## Dielectric function on the imaginary axis and static sum rules

**Conventions.** Fields vary as $e^{-i\omega t}$, and $D(\omega)=\varepsilon_0\,\varepsilon(\omega)E(\omega)$ with a scalar, local, linear response. Write $\varepsilon=\varepsilon'+i\varepsilon_2$ for real $\omega$. The medium is passive: the mean absorbed power density $\tfrac12\varepsilon_0\,\omega\,\varepsilon_2(\omega)|E|^2$ is nowhere negative, so $\varepsilon_2\ge 0$ for $\omega>0$. It does absorb somewhere, so $\varepsilon_2$ is not identically zero. The plasma frequency $\omega_p$ is defined by the high-frequency limit $-z^2[\varepsilon(z)-1]\to\omega_p^2$.

**Result.** For $\xi>0$,

$$\varepsilon(i\xi)=1+\frac{2}{\pi}\int_0^\infty\frac{\omega\,\varepsilon_2(\omega)}{\omega^2+\xi^2}\,d\omega ,\tag{1}$$

which is real, larger than 1 and decreasing in $\xi$. The function $\varepsilon$ has no zeros in the upper half plane, and

$$\int_0^\infty \frac{1}{\omega}\,\mathrm{Im}\!\left[-\frac{1}{\varepsilon(\omega)}\right]d\omega=\frac{\pi}{2}\left[1-\frac{1}{\varepsilon(0)}\right].\tag{2}$$

If the medium is an insulator whose entire absorption, that of the lattice included, lies at or above $\omega_g$, then

$$\varepsilon(0)-1\le\frac{\omega_p^2}{\omega_g^2}.\tag{3}$$

### The model glass

A two-oscillator model of fused silica has one lattice resonance and one electronic resonance:

$$\varepsilon(\omega)=1+\sum_{j=1}^{2}\frac{S_j\omega_j^2}{\omega_j^2-\omega^2-i\gamma_j\omega}.\tag{4}$$

All its parameters are assumed. The lattice oscillator has $S_1=$ 1.8, $\hbar\omega_1=$ 0.13 eV and $\hbar\gamma_1=$ 0.01 eV. The electronic oscillator has $S_2=$ 1.1, $\hbar\omega_2=$ 12 eV and $\hbar\gamma_2=$ 1 eV. The numbers below are therefore properties of the model.

## First derivation: causality and contour integration

**Premises.** The polarization follows the field through a real causal kernel,

$$P(t)=\varepsilon_0\int_0^\infty\chi(\tau)E(t-\tau)\,d\tau,\qquad \int_0^\infty(1+\tau)|\chi(\tau)|\,d\tau<\infty .$$

Then $f(z)=\varepsilon(z)-1=\int_0^\infty\chi(\tau)e^{iz\tau}d\tau$ is analytic for $\mathrm{Im}\,z>0$ and continuously differentiable up to the real axis. The high-frequency limit that defines $\omega_p$ is assumed to hold throughout the closed upper half plane. For (2), assume also that $\varepsilon(\omega)\ne0$ at real $\omega$.

**Representation in the upper half plane.** Let $\mathrm{Im}\,z>0$. Close the real axis by a large semicircle in the upper half plane. The point $z$ lies inside the contour and $-z$ lies outside, so Cauchy's theorem gives

$$f(z)=\frac{1}{2\pi i}\int_{-\infty}^{\infty}\frac{f(\omega)}{\omega-z}\,d\omega,\qquad 0=\frac{1}{2\pi i}\int_{-\infty}^{\infty}\frac{f(\omega)}{\omega+z}\,d\omega .$$

The semicircle of radius $R$ contributes nothing as $R\to\infty$: its length grows as $R$, while the integrand falls as $R^{-3}$. Adding the two equations yields

$$f(z)=\frac{1}{\pi i}\int_{-\infty}^{\infty}\frac{\omega f(\omega)}{\omega^2-z^2}\,d\omega .$$

Because $\chi$ is real, $f(-\omega)=f(\omega)^*$. The real part of $f$ is even and drops out of this integral. The imaginary part is odd, and its two halves add:

$$\varepsilon(z)=1+\frac{2}{\pi}\int_0^\infty\frac{\omega\,\varepsilon_2(\omega)}{\omega^2-z^2}\,d\omega .\tag{5}$$

Setting $z=i\xi$ gives (1). Its integrand is nonnegative and not identically zero, so $\varepsilon(i\xi)$ is real and larger than 1. Increasing $\xi$ lowers the factor $1/(\omega^2+\xi^2)$ at every $\omega$, so $\varepsilon(i\xi)$ decreases.

**Absence of zeros.** Put $z=a+ib$ with $b>0$. Then

$$\mathrm{Im}\,\frac{1}{\omega^2-z^2}=\frac{2ab}{|\omega^2-z^2|^2}.$$

If $a\neq0$, equation (5) gives $\mathrm{Im}\,\varepsilon(z)$ the sign of $a$, and it is not zero. If $a=0$, then $\varepsilon(z)>1$. Hence $\varepsilon$ has no zero with $\mathrm{Im}\,z>0$.

**Loss sum rule.** Define $g(z)=1-1/\varepsilon(z)=f(z)/[1+f(z)]$. By the preceding step $g$ is analytic in the upper half plane, and by the premise on real zeros it is continuous up to the real axis. It falls as $z^{-2}$ and satisfies $g(-\omega)=g(\omega)^*$. The derivation of (5) therefore applies to $g$ without change:

$$1-\frac{1}{\varepsilon(i\xi)}=\frac{2}{\pi}\int_0^\infty\frac{\omega\,\mathrm{Im}[-1/\varepsilon(\omega)]}{\omega^2+\xi^2}\,d\omega .$$

Since $\mathrm{Im}(-1/\varepsilon)=\varepsilon_2/|\varepsilon|^2\ge0$, the integrand rises monotonically as $\xi\to0$. The monotone convergence theorem then gives (2).

**Gap inequality.** The same limit in (1) gives

$$\varepsilon(0)-1=\frac{2}{\pi}\int_0^\infty\frac{\varepsilon_2(\omega)}{\omega}\,d\omega .$$

Multiply $\varepsilon(i\xi)-1$ by $\xi^2$ and let $\xi\to\infty$. The factor $\xi^2/(\omega^2+\xi^2)$ rises to 1, so

$$\omega_p^2=\frac{2}{\pi}\int_0^\infty\omega\,\varepsilon_2(\omega)\,d\omega .\tag{6}$$

If $\varepsilon_2=0$ below $\omega_g$, then $1/\omega\le\omega/\omega_g^2$ wherever the integrand is nonzero. Inserting this inequality into the static integral and using (6) gives (3).

## Second derivation: equations of motion and matrices

**Premises.** The medium has $N$ polar coordinates, collected in a real column $\mathbf x(t)$, with

$$\ddot{\mathbf x}+G\dot{\mathbf x}+K\mathbf x=\mathbf p\,E,\qquad P=\varepsilon_0\,\mathbf p^{T}\mathbf x .\tag{7}$$

Here $K$ and $G$ are real, symmetric and positive definite, and $\mathbf p$ is a real nonzero column. The model (4) is the case $K=\mathrm{diag}(\omega_1^2,\omega_2^2)$, $G=\mathrm{diag}(\gamma_1,\gamma_2)$, $\mathbf p=(\omega_1\sqrt{S_1},\,\omega_2\sqrt{S_2})^T$.

With $M(z)=K-z^2-izG$, equation (7) gives

$$\varepsilon(z)=1+\mathbf p^{T}M(z)^{-1}\mathbf p .\tag{8}$$

At large $|z|$ this yields $\omega_p^2=\mathbf p^T\mathbf p$. Passivity follows too. For real $\omega>0$ and $\mathbf u=M^{-1}\mathbf p$,

$$\varepsilon_2=\mathrm{Im}(\mathbf u^\dagger M^\dagger\mathbf u)=\omega\,\mathbf u^\dagger G\mathbf u>0 .$$

**Invertibility.** Suppose $M(z)\mathbf v=0$ with $\mathbf v^\dagger\mathbf v=1$. Set $k=\mathbf v^\dagger K\mathbf v>0$ and $g=\mathbf v^\dagger G\mathbf v>0$. Then $z^2+igz-k=0$, so

$$z=-\frac{ig}{2}\pm\sqrt{k-\frac{g^2}{4}} .$$

If the root is real, $\mathrm{Im}\,z=-g/2$. If it is imaginary, its modulus is less than $g/2$. In both cases $\mathrm{Im}\,z<0$, so $M(z)$ is invertible for $\mathrm{Im}\,z\ge0$. The argument holds for every positive definite $K$.

**Imaginary axis.** The matrix $M(i\xi)=K+\xi^2+\xi G$ is real and positive definite. Equation (8) then shows that $\varepsilon(i\xi)$ is real and larger than 1. Its derivative is

$$\frac{d\varepsilon(i\xi)}{d\xi}=-\mathbf p^TM^{-1}(2\xi+G)M^{-1}\mathbf p<0 .$$

**Absence of zeros.** Prescribe $D$ instead of $E$. Since $E=D/\varepsilon_0-\mathbf p^T\mathbf x$, the stiffness matrix in (7) becomes $K_D=K+\mathbf p\mathbf p^T$, which is also positive definite. Let $M_D=M+\mathbf p\mathbf p^T$. Then

$$M_DM^{-1}\mathbf p=\mathbf p+\mathbf p\,(\mathbf p^TM^{-1}\mathbf p)=\varepsilon\,\mathbf p .$$

For $\mathrm{Im}\,z\ge0$ the matrix $M_D$ is invertible, so $M^{-1}\mathbf p=\varepsilon M_D^{-1}\mathbf p$. Multiplying by $\mathbf p^T$ and using (8) gives

$$\varepsilon(z)\left[1-\mathbf p^TM_D(z)^{-1}\mathbf p\right]=1 .\tag{9}$$

The bracket is finite, so $\varepsilon(z)\ne0$ in the closed upper half plane.

**Integrals from relaxation.** Let $A$ stand for $K$ or $K_D$, and let $M_A=A-z^2-izG$. Let $\mathbf y(t)$ be the free motion released from static displacement:

$$\ddot{\mathbf y}+G\dot{\mathbf y}+A\mathbf y=0,\qquad \mathbf y(0)=A^{-1}\mathbf p,\qquad\dot{\mathbf y}(0)=0 .$$

It decays exponentially, because all its frequencies have negative imaginary part. Define $\tilde{\mathbf y}(z)=\int_0^\infty\mathbf y(t)e^{izt}dt$. Integration by parts turns the equation of motion into

$$M_A\tilde{\mathbf y}=(G-iz)\,\mathbf y(0).$$

Multiply by $iz$ and use $izG+z^2=A-M_A$:

$$M_A^{-1}\mathbf p=\mathbf y(0)+iz\,\tilde{\mathbf y}(z).$$

Let $\psi(t)=\mathbf p^T\mathbf y(t)$ and $R_A(z)=\mathbf p^TM_A^{-1}\mathbf p$. Then

$$R_A(z)=\psi(0)+iz\int_0^\infty\psi(t)e^{izt}dt .\tag{10}$$

At real $\omega$ the imaginary part is $\mathrm{Im}\,R_A(\omega)=\omega\int_0^\infty\psi(t)\cos\omega t\,dt$. The quotient $\mathrm{Im}\,R_A/\omega$ is bounded at $\omega=0$ and falls at least as fast as $\omega^{-4}$, so the cosine transform can be inverted:

$$\psi(t)=\frac{2}{\pi}\int_0^\infty\frac{\mathrm{Im}\,R_A(\omega)}{\omega}\cos\omega t\,d\omega .\tag{11}$$

Insert (11) into (10) at $z=i\xi$ and use $\int_0^\infty e^{-\xi t}\cos\omega t\,dt=\xi/(\omega^2+\xi^2)$:

$$R_A(i\xi)=\frac{2}{\pi}\int_0^\infty\frac{\mathrm{Im}\,R_A}{\omega}\left[1-\frac{\xi^2}{\omega^2+\xi^2}\right]d\omega=\frac{2}{\pi}\int_0^\infty\frac{\omega\,\mathrm{Im}\,R_A(\omega)}{\omega^2+\xi^2}\,d\omega .$$

For $A=K$, $R_A=\varepsilon-1$, and this is (1). For $A=K_D$, equation (9) gives $R_A=1-1/\varepsilon$. Equation (11) at $t=0$, where $\psi(0)=R_A(0)$, is then (2).

**Gap inequality.** Let $\omega_g^2$ be the smallest eigenvalue of $K$. The eigenvalues of $K^{-1}$ do not exceed $1/\omega_g^2$, so

$$\varepsilon(0)-1=\mathbf p^TK^{-1}\mathbf p\le\frac{\mathbf p^T\mathbf p}{\omega_g^2}=\frac{\omega_p^2}{\omega_g^2}.$$

The matrix $G$ does not enter, so the inequality persists as $G\to0$. In that limit $\varepsilon(\omega)=1+\mathbf p^T(K-\omega^2)^{-1}\mathbf p$ is real for $0\le\omega<\omega_g$, and $\omega_g$ bounds the absorption from below. This is (3) for a discrete spectrum.

## Evaluation for the model glass

At $\omega=i\xi$, equation (4) becomes

$$\varepsilon(i\xi)=1+\sum_{j=1}^{2}\frac{S_j\omega_j^2}{\omega_j^2+\xi^2+\gamma_j\xi}.$$

The table compares it with numerical integration of (1). The first row is the static limit.

| $\hbar\xi$ (eV) | Closed form | Integral over $\varepsilon_2$ |
|---|---|---|
| 0 | 3.90 | 3.90 |
| 0.1 | 3.19 | 3.19 |
| 1 | 2.11 | 2.11 |
| 10 | 1.62 | 1.62 |

For the loss sum rule, numerical integration of the left side of (2) gives 1.17, and the right side gives 1.17.

If the damping is set to zero, the zeros of $\varepsilon$ lie on the real axis, at frequencies whose squares are the eigenvalues of $K_D$. The positive ones have energies 0.177 eV and 17.4 eV.

The model has $\hbar\omega_p=$ 12.6 eV. Its undamped absorption starts at $\omega_1$, and (3) reads 2.90 $\le$ 9370. Using the electronic frequency $\omega_2$ instead would give the bound 1.10, which the full static response exceeds. The electronic contribution by itself satisfies $S_2=\omega_{p,2}^2/\omega_2^2$ with $\omega_{p,2}^2=S_2\omega_2^2$, which is equality in (3).

The full $\varepsilon(i\xi)$ of the model glass is plotted against that of the electronic oscillator alone ($S_1=0$), with all other parameters held at their assumed values. The full curve falls from 3.90 toward 1 in two steps, around $\omega_1$ and $\omega_2$, while the electronic one starts at 2.10 and has only the upper step. Well above $\omega_1$ the two curves merge, so the lattice contribution matters only at low $\xi$ and in the static limit.

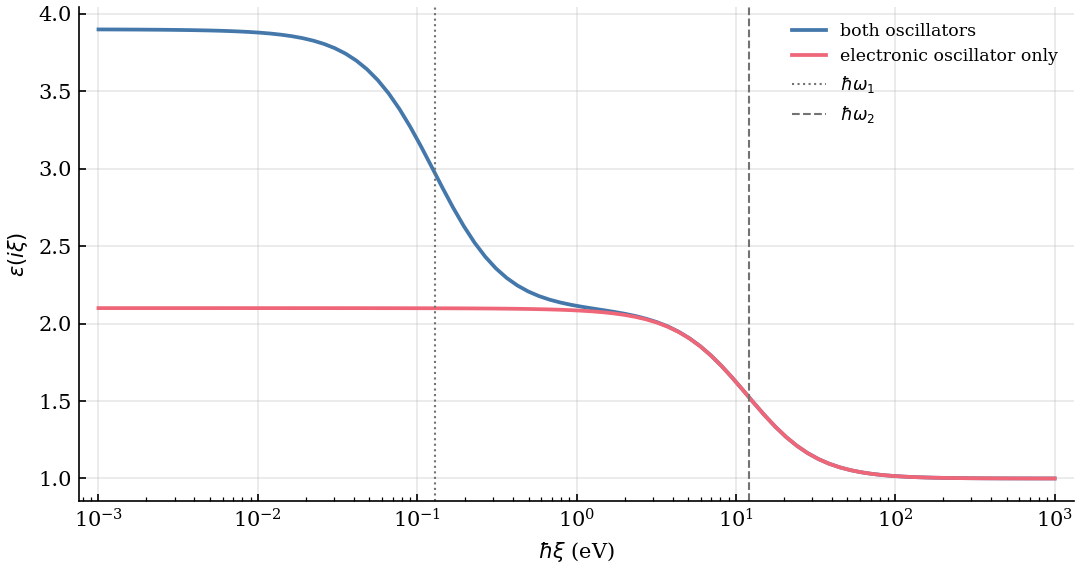

## What each route assumes

Both routes assume a linear, local, scalar response.

The **contour route** assumes a real causal kernel with the stated integrability, passivity, and the $z^{-2}$ decay of $\varepsilon-1$. The loss sum rule also needs $\varepsilon\ne0$ on the real axis. No equation of motion enters, and the absorption spectrum may be continuous. Its gap inequality requires $\varepsilon_2$ to vanish below $\omega_g$. The damped model (4) has $\varepsilon_2>0$ at every $\omega>0$, so this form of the inequality does not apply to it.

The **matrix route** assumes finitely many coordinates obeying (7), with symmetric positive definite $K$ and $G$. Passivity, the high-frequency decay and the absence of real zeros are then consequences. The integrals rest on cosine inversion, with no contour integration. Its static inequality holds for the damped model when $\omega_g$ is the lowest oscillator frequency; $\omega_g$ becomes an absorption edge in the limit $G\to0$.